\section*{Layer growth rate by multiple terrace nucleation on a singular face}

\subsection*{Result}

A singular face is a low-index crystal face that carries no steps of its own. It grows when islands one layer high nucleate on its terraces, spread sideways and merge. Let $h$ be the step height, $J$ the number of nuclei formed per unit area and unit time, and $v$ the speed of a step normal to itself. Under the premises P1 to P4 below, the fraction of an initially empty terrace that is covered after a time $t$ is
\begin{equation}
\theta(t)=1-\exp\!\left(-\frac{\pi}{3}Jv^{2}t^{3}\right),
\tag{1}
\end{equation}
and the face advances along its normal at the rate
\begin{equation}
R=\frac{h}{\Gamma(4/3)}\left(\frac{\pi Jv^{2}}{3}\right)^{1/3}
 = 1.137\,h\,(Jv^{2})^{1/3},
\tag{2}
\end{equation}
where $\Gamma$ is the gamma function. The factor $1/3$ inside the brackets comes from the integration over the times at which the islands are born. If it is omitted, the predicted rate is too large by the factor $3^{1/3}$, that is by 44.2 per cent, and a nucleation rate deduced from a given growth rate is too small by a factor of 3.

\subsection*{Premises and notation}

\begin{itemize}
\item[P1.] The face is an unbounded plane. Neither dislocations nor a miscut supply steps to it.
\item[P2.] Nuclei appear on the uncovered part of a terrace independently of one another, as a Poisson process in position and time with the constant rate $J$ per unit area.
\item[P3.] Each island starts with zero radius and spreads as a circle at the constant speed $v$. Where two islands meet, the touching parts of their steps vanish and the remaining parts move on unchanged.
\item[P4.] Successive layers are independent. The intervals between successive passages of a step over a given point are independent random variables. Each has the distribution of the time at which a point is covered on a flat terrace that is empty at $t=0$.
\end{itemize}

P1 to P3 fix the filling of a single layer, Eq.~(1). P4 is the further premise that turns this into a growth rate, and Eq.~(2) is the rate of the model so defined.

To a nucleus born at time $s$ we assign, at time $t$, a disc of radius $v(t-s)$. Discs are allowed to overlap, and nuclei are counted over the whole plane, covered or not. Step~1 of the mended derivation shows that this counting leaves the covered area unchanged. We write $N(t)$ for the mean number of discs that contain a given point, $Q(t)=1-\theta(t)$ for the probability that the point is still uncovered, and $\tau$ for the mean time at which it is covered. The subscript w marks a wrong quantity.

\subsection*{A wrong attempt}

\textbf{The following attempt is wrong. One of its lines is faulty, and its result (W5) is not to be used.}

In the interval from $s$ to $s+ds$, a number $J\,ds$ of nuclei is born per unit area. At time $t$ each of them has a disc of area $\pi v^{2}(t-s)^{2}$. The total disc area per unit area of the face, which equals the mean number of discs over a point, is therefore
\begin{equation}
N(t)=\int_{0}^{t}J\,\pi v^{2}(t-s)^{2}\,ds .
\tag{W1}
\end{equation}
The attempt argues that integrating a squared time over a time gives a cubed time, and writes
\begin{equation}
N_{\mathrm w}(t)=\pi Jv^{2}t^{3}\qquad\text{(wrong)}.
\tag{W2}
\end{equation}
The number of discs over a point has a Poisson distribution, so the probability that there is none becomes
\begin{equation}
Q_{\mathrm w}(t)=1-\theta_{\mathrm w}(t)=\exp\!\left(-\pi Jv^{2}t^{3}\right)\qquad\text{(wrong)}.
\tag{W3}
\end{equation}
The mean covering time is the time integral of this probability,
\begin{equation}
\tau_{\mathrm w}=\int_{0}^{\infty}Q_{\mathrm w}\,dt=\frac{\Gamma(4/3)}{(\pi Jv^{2})^{1/3}}\qquad\text{(wrong)}.
\tag{W4}
\end{equation}
With one layer of height $h$ added per mean covering time, the attempt ends at
\begin{equation}
R_{\mathrm w}=\frac{h\,(\pi Jv^{2})^{1/3}}{\Gamma(4/3)}
 = 1.640\,h\,(Jv^{2})^{1/3}\qquad\text{(wrong)}.
\tag{W5}
\end{equation}

\subsection*{The symptom}

The wrong result passes the simplest checks. The product $Jv^{2}$ has the dimension of an inverse time cubed, so $R_{\mathrm w}$ is a velocity. The coverage $\theta_{\mathrm w}$ rises monotonically from 0 to 1. The rate scales as $J^{1/3}v^{2/3}$, as does Eq.~(2). A check that exposes the error has to involve the numerical coefficient, and the balance between covered area and step motion does so.

\paragraph{The layer fills faster than its steps can move.}
Nuclei are born with zero area, so all covered area is swept out by moving steps. If $\lambda(t)$ is the mean step length per unit area,
\begin{equation}
\frac{d\theta}{dt}=v\,\lambda(t).
\tag{3}
\end{equation}
An upper bound on $\lambda$ follows without any integration. By time $t$ a mean number of at most $Jt$ islands has formed per unit area. None has a radius above $vt$, and merging removes step length. Hence $\lambda\le Jt\cdot 2\pi vt$, and
\begin{equation}
\frac{d\theta}{dt}\le 2\pi Jv^{2}t^{2}.
\tag{4}
\end{equation}
Differentiating (W3) and dividing by this bound gives
\begin{equation}
\frac{d\theta_{\mathrm w}/dt}{2\pi Jv^{2}t^{2}}
=\frac{3}{2}\exp\!\left(-\pi Jv^{2}t^{3}\right)
=\frac{3}{2}\,(1-\theta_{\mathrm w}).
\tag{5}
\end{equation}
The right-hand side exceeds 1 for $\theta_{\mathrm w}<1/3$. Throughout the first third of the layer, the wrong solution gains area faster than the steps could supply it even if every island had the largest possible radius and no two islands touched.

\paragraph{The steps sweep a third of a layer.}
A second check measures the discrepancy. The rim of a disc born at time $s$ has the length $2\pi v(t-s)$, so the total rim length per unit area is
\begin{equation}
\Lambda(t)=\int_{0}^{t}J\,2\pi v(t-s)\,ds=\pi Jvt^{2}.
\tag{6}
\end{equation}
A point on a rim belongs to a real step if it lies outside all other discs. Since the nuclei are independent, this has the probability $Q(t)$, and so $\lambda=\Lambda Q$. While one layer is completed, the steps must sweep the face once:
\begin{equation}
\int_{0}^{\infty}v\,\Lambda(t)\,Q(t)\,dt=1 .
\tag{7}
\end{equation}
With (W3) in place of $Q$, the left-hand side is
\begin{equation}
\int_{0}^{\infty}\pi Jv^{2}t^{2}\exp\!\left(-\pi Jv^{2}t^{3}\right)dt=\frac{1}{3}.
\tag{8}
\end{equation}
The attempt thus declares the layer complete although its steps have swept one third of it. For a trial function $Q=\exp(-\kappa t^{3})$ with a constant $\kappa>0$, the integral in Eq.~(7) equals $\pi Jv^{2}/(3\kappa)$. The balance therefore requires $\kappa=\pi Jv^{2}/3$, which places the fault in the coefficient of the exponent.

\subsection*{The faulty line}

The faulty line is (W2). Line (W1) is correct, and the steps that lead to (W3), (W4) and (W5) are valid operations on a wrong input. With the age of an island, $u=t-s$, as the variable, the integral in (W1) is
\begin{equation}
\int_{0}^{t}(t-s)^{2}\,ds=\int_{0}^{t}u^{2}\,du=\frac{t^{3}}{3},
\tag{9}
\end{equation}
and (W2) has put $t^{3}$ in its place.

Written as $N_{\mathrm w}=(Jt)\,(\pi v^{2}t^{2})$, the faulty line gives each of the $Jt$ discs per unit area the size of a disc born at $t=0$. In the model the ages are spread uniformly between 0 and $t$, the mean squared radius is $v^{2}t^{2}/3$, and the mean disc area is a third of the largest one.

This reading accounts for the excess over the bound (4). The derivative $dN_{\mathrm w}/dt=3\pi Jv^{2}t^{2}$ splits into two parts. The part $2\pi Jv^{2}t^{2}$ is the spreading of $Jt$ discs of radius $vt$, and it uses up the whole bound. The remaining part, $J\cdot\pi v^{2}t^{2}$, is the area of new discs that appear with the full radius $vt$ at birth, contrary to P3.

\subsection*{The mended derivation}

\paragraph{Step 1: nuclei on covered ground change nothing.}
Extend the Poisson process of P2 to the whole plane by adding fictitious nuclei on covered ground. Let such a nucleus appear at the position $\mathbf{x}'$ and time $s'$ inside the disc of an earlier nucleus $(\mathbf{x},s)$, so that $|\mathbf{x}'-\mathbf{x}|\le v(s'-s)$. For any point $\mathbf{y}$ of its disc at a later time $t$, the triangle inequality gives
\begin{equation}
|\mathbf{y}-\mathbf{x}|\le|\mathbf{y}-\mathbf{x}'|+|\mathbf{x}'-\mathbf{x}|
\le v(t-s')+v(s'-s)=v(t-s).
\tag{10}
\end{equation}
The fictitious disc stays inside the earlier one and adds no area. The covered region is therefore the union of the discs of a Poisson process of uniform rate $J$ on the whole plane.

\paragraph{Step 2: count the nuclei that can reach a point.}
Choose a point of observation. A nucleus born at the distance $r$ from it and at the time $s$ covers it by the time $t$ if $r\le v(t-s)$. In the space of two position coordinates and time, these events fill a cone with base radius $vt$ and height $t$. The mean number of events in the cone is $J$ times its volume. By Eq.~(9),
\begin{equation}
N(t)=\pi Jv^{2}\int_{0}^{t}(t-s)^{2}\,ds=\frac{\pi}{3}Jv^{2}t^{3}.
\tag{11}
\end{equation}
The other order of integration confirms the coefficient. A nucleus in the ring between $r$ and $r+dr$ arrives in time if it is born before $t-r/v$, so
\begin{equation}
N(t)=\int_{0}^{vt}2\pi rJ\left(t-\frac{r}{v}\right)dr
=\pi Jv^{2}t^{3}-\frac{2\pi}{3}Jv^{2}t^{3}
=\frac{\pi}{3}Jv^{2}t^{3}.
\tag{12}
\end{equation}
The first term of the difference is the wrong expression (W2), which counts the events in the cylinder around the cone. The second term removes the nuclei that lie within the distance $vt$ but are born too late to arrive.

\paragraph{Step 3: the coverage.}
The point is uncovered if the cone contains no event. For a Poisson distribution with mean $N$ this has the probability $e^{-N}$, so
\begin{equation}
Q(t)=\exp(-kt^{3}),\qquad k=\frac{\pi}{3}Jv^{2}.
\tag{13}
\end{equation}
All points of the plane are equivalent by P1, so $1-Q$ is also the mean covered fraction. This proves Eq.~(1).

\paragraph{Step 4: the mean covering time.}
The covering time has the probability density $-dQ/dt$. Integration by parts, in which the boundary term $tQ$ vanishes at both ends, and the substitution $\xi=kt^{3}$ give
\begin{equation}
\tau=-\int_{0}^{\infty}t\,\frac{dQ}{dt}\,dt=\int_{0}^{\infty}e^{-kt^{3}}dt
=\frac{1}{3k^{1/3}}\int_{0}^{\infty}\xi^{-2/3}e^{-\xi}\,d\xi
=\frac{\Gamma(4/3)}{k^{1/3}}.
\tag{14}
\end{equation}
The last equality uses $\Gamma(1/3)/3=\Gamma(4/3)$. The factor $1/3$ absorbed here comes from the substitution. It is distinct from the factor $1/3$ in $k$, and both are needed.

\paragraph{Step 5: the growth rate.}
By P4 the passages of steps over a point are separated by independent, identically distributed intervals with the finite mean $\tau$. By the law of large numbers, the time needed for $m$ layers, divided by $m$, tends to $\tau$ as $m$ grows. The height gained is $mh$, so the long-time rate is
\begin{equation}
R=\frac{h}{\tau}=\frac{h}{\Gamma(4/3)}\left(\frac{\pi Jv^{2}}{3}\right)^{1/3},
\tag{15}
\end{equation}
which is Eq.~(2). Real nuclei form on the uncovered fraction $Q$, so the number of islands per unit area that make up one layer is
\begin{equation}
n=J\int_{0}^{\infty}Q\,dt=J\tau .
\tag{16}
\end{equation}

\paragraph{The symptom is gone.}
Equation (13) gives $d\theta/dt=\pi Jv^{2}t^{2}Q=v\Lambda Q$, which is Eq.~(3) at every instant. Its ratio to the bound (4) is $Q/2$, which does not exceed $1/2$. Its integral over all times is $Q(0)-Q(\infty)=1$, as Eq.~(7) demands.

\paragraph{A facet of finite size.}
Replace the plane of P1 by a convex facet whose edges neither emit steps nor alter $J$ and $v$. Consider a point at the distance $d$ from the nearest edge, and let $N_{\mathrm f}$ and $\tau_{\mathrm f}$ be the values of $N$ and $\tau$ there. For $t\le d/v$ the cone of Step~2 lies within the facet, and $N_{\mathrm f}=N$. At later times the edges cut off part of the cone, but the nuclei with $r\le d$ still count:
\begin{equation}
N(t)\ge N_{\mathrm f}(t)\ge\int_{0}^{d}2\pi rJ\left(t-\frac{r}{v}\right)dr
=\frac{\pi Jd^{3}}{3v}+\pi Jd^{2}\left(t-\frac{d}{v}\right).
\tag{17}
\end{equation}
The difference $\tau_{\mathrm f}-\tau$ is thus non-negative and no larger than the integral of $e^{-N_{\mathrm f}}$ from $d/v$ to infinity. With the lower bound in Eq.~(17),
\begin{equation}
0\le\frac{\tau_{\mathrm f}-\tau}{\tau}\le
\frac{1}{\pi Jd^{2}\tau}\exp\!\left(-\frac{\pi Jd^{3}}{3v}\right).
\tag{18}
\end{equation}
The bound decreases with $d$, so its value at one distance holds for all points farther from the edges.

\subsection*{Size of the error on a (111) facet of a selective silicon window}

\paragraph{Ratios that hold for any parameters.}
The wrong formulas are the correct ones with $J$ replaced by $3J$. Hence
\begin{equation}
Q_{\mathrm w}=Q^{3},\qquad
\frac{R_{\mathrm w}}{R}=\frac{\tau}{\tau_{\mathrm w}}=3^{1/3}= 1.442.
\tag{19}
\end{equation}
When the layer is half complete, the attempt puts the coverage at $7/8$. The covering time comes out too short by 30.7 per cent and the rate too large by 44.2 per cent.

The wrong coverage rises in the same S shape as the correct one, but reaches every value in a time shorter by the factor $3^{1/3}$. Equations (1) and (W3) are plotted against the reduced time $(Jv^{2})^{1/3}t$, so the curves hold for any $J$ and $v$. The vertical lines mark the mean covering times, $\tau_{\mathrm w}$ at the reduced time 0.610 and $\tau$ at 0.879, each of which equals the area between its curve and $\theta=1$.

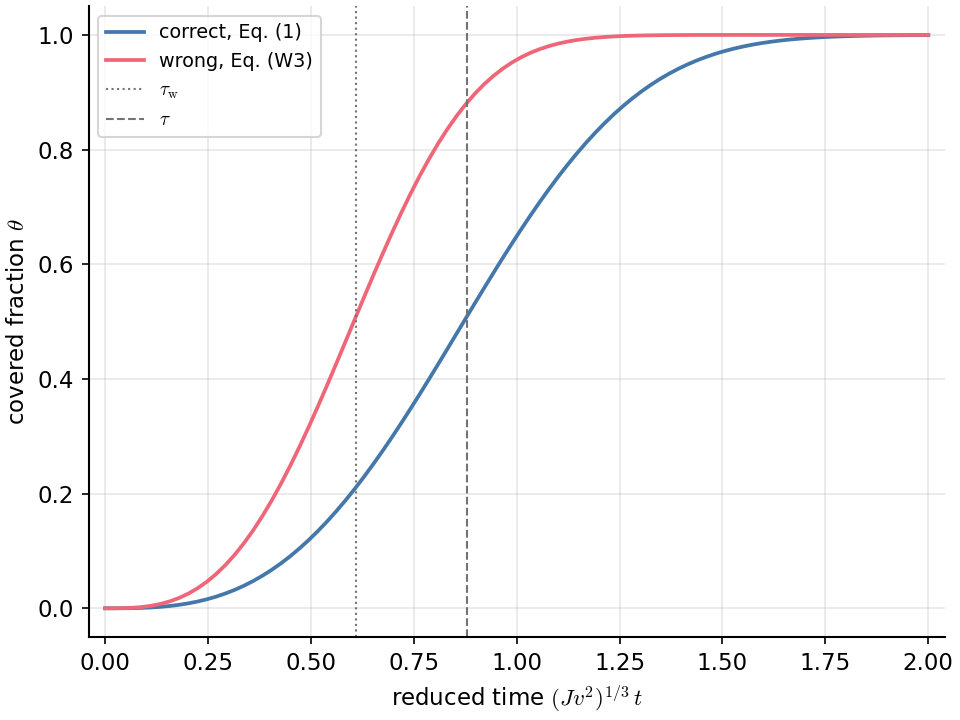

\paragraph{The model facet.}
Consider silicon grown from SiH$_2$Cl$_2$ and HCl at 1120 K in a long window of a thin mask on a (001) substrate. The window edges run along a $\langle110\rangle$ direction. Growth is taken as selective, so that nothing nucleates on the mask. The deposit has a (001) top and is bounded on each long side by a singular facet of the $\{111\}$ type.

The gas enters the model through $J$ and $v$. Both are net quantities: $v$ is the result of attachment from the chlorosilane less removal by HCl, and $J$ counts the nuclei that go on growing. We assume a step height $h$ of 0.3 nm, a nucleation rate $J$ of 1000 $\mu$m$^{-2}$\,s$^{-1}$, a step speed $v$ of 10 nm/s, and a growth rate $R_{\mathrm t}$ of the (001) top of 20 nm/min. These four values are assumed parameters, and the numbers below are those of the model.

The angle $\alpha$ between (001) and (111) in a cubic crystal has $\cos\alpha=1/\sqrt{3}$ and $\sin\alpha=\sqrt{2/3}$. At the start of the interval considered, the top stands at a height $H_0$ of 400 nm above the mask and has a width $w$ of 1000 nm. Each facet is then $H_0/\sin\alpha$ = 490 nm wide, whereas a step travels $v\tau$ = 18.9 nm in one mean covering time. At points more than 40 nm from the edges, which make up 84 per cent of the facet width, Eq.~(18) limits the relative change of the covering time to 0.013 per cent. As a further premise, each facet stays planar, advances as a whole at the rate $R$ of its interior, and extends freely over the mask.

\paragraph{From the rate to the shape.}
In a cross-section of the window, let $z$ be the height above the mask and $x$ the distance inward from the initial foot of one facet. The outward normal of this facet is $(-\sin\alpha,\cos\alpha)$. With $t$ now counted from the start of the interval, the facet and the top lie on the lines
\begin{equation}
-x\sin\alpha+z\cos\alpha=Rt,\qquad z=H_0+R_{\mathrm t}t .
\tag{20}
\end{equation}
Setting $z=0$ in the first equation shows that the foot moves outward over the mask by
\begin{equation}
b=\frac{Rt}{\sin\alpha}=\sqrt{\frac{3}{2}}\,Rt .
\tag{21}
\end{equation}
The intersection of the two lines moves inward at the speed $(R_{\mathrm t}\cos\alpha-R)/\sin\alpha$. With a facet on each side, and as long as the top has a positive width, that width changes by
\begin{equation}
\Delta w=\frac{2\,(R-R_{\mathrm t}\cos\alpha)}{\sin\alpha}\,t
=\left(\sqrt{6}\,R-\sqrt{2}\,R_{\mathrm t}\right)t .
\tag{22}
\end{equation}
The table gives the results for a growth interval of 20 min. The last column uses $\tau_{\mathrm w}$ and $R_{\mathrm w}$ in Eqs.~(16), (21) and (22).

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Correct & Wrong \\
\hline
Mean covering time (s) & 1.89 & 1.31 \\
Islands per layer ($\mu$m$^{-2}$) & 1895 & 1314 \\
Facet growth rate (nm/min) & 9.50 & 13.70 \\
Advance along the facet normal (nm) & 190 & 274 \\
Advance $b$ over the mask (nm) & 233 & 336 \\
Change $\Delta w$ of the top width (nm) & $-100$ & $106$ \\
\hline
\end{tabular}
\end{center}

The attempt overstates the advance over the mask by 103 nm on each side. For the top width it gives the wrong sign: the top of the model deposit narrows, and the attempt has it widen. By Eq.~(22) the top narrows when $R_{\mathrm t}>\sqrt{3}\,R$, so the slip reverses the sign of $\Delta w$ in the range
\begin{equation}
\sqrt{3}\,R<R_{\mathrm t}<\sqrt{3}\,R_{\mathrm w}.
\tag{23}
\end{equation}
For the model facet this range runs from 16.5 to 23.7 nm/min and contains the assumed top rate.

\paragraph{Parameters deduced from a growth rate.}
Solved for the nucleation rate, Eq.~(2) reads
\begin{equation}
J=\frac{3}{\pi v^{2}}\left(\frac{\Gamma(4/3)\,R}{h}\right)^{3}.
\tag{24}
\end{equation}
The wrong formula lacks the leading 3. For a hypothetical reading of 10 nm/min on the model facet, with $h$ and $v$ as above, Eq.~(24) gives 1166 $\mu$m$^{-2}$\,s$^{-1}$, and the wrong formula gives 389 $\mu$m$^{-2}$\,s$^{-1}$. If $J$ is known and $v$ is deduced, the step speed comes out too small by the factor $\sqrt{3}$.

Suppose further that $J=J_0\exp(-\Delta G^{*}/k_{\mathrm B}T)$, with a known prefactor $J_0$, a nucleation barrier $\Delta G^{*}$, Boltzmann's constant $k_{\mathrm B}$ and the temperature $T$. A value of $J$ that is too small by a factor of 3 then raises the deduced barrier by $k_{\mathrm B}T\ln 3$, which is 0.106 eV at 1120 K.

Because the ratio in Eq.~(19) is independent of $J$ and $v$, it cancels from the ratio of the rates at two HCl flows and from the slope of $\ln R$ against $1/T$. Such comparisons cannot distinguish Eq.~(W5) from Eq.~(2), whereas the area balance (7) gives 1 for the correct solution and $1/3$ for the wrong one.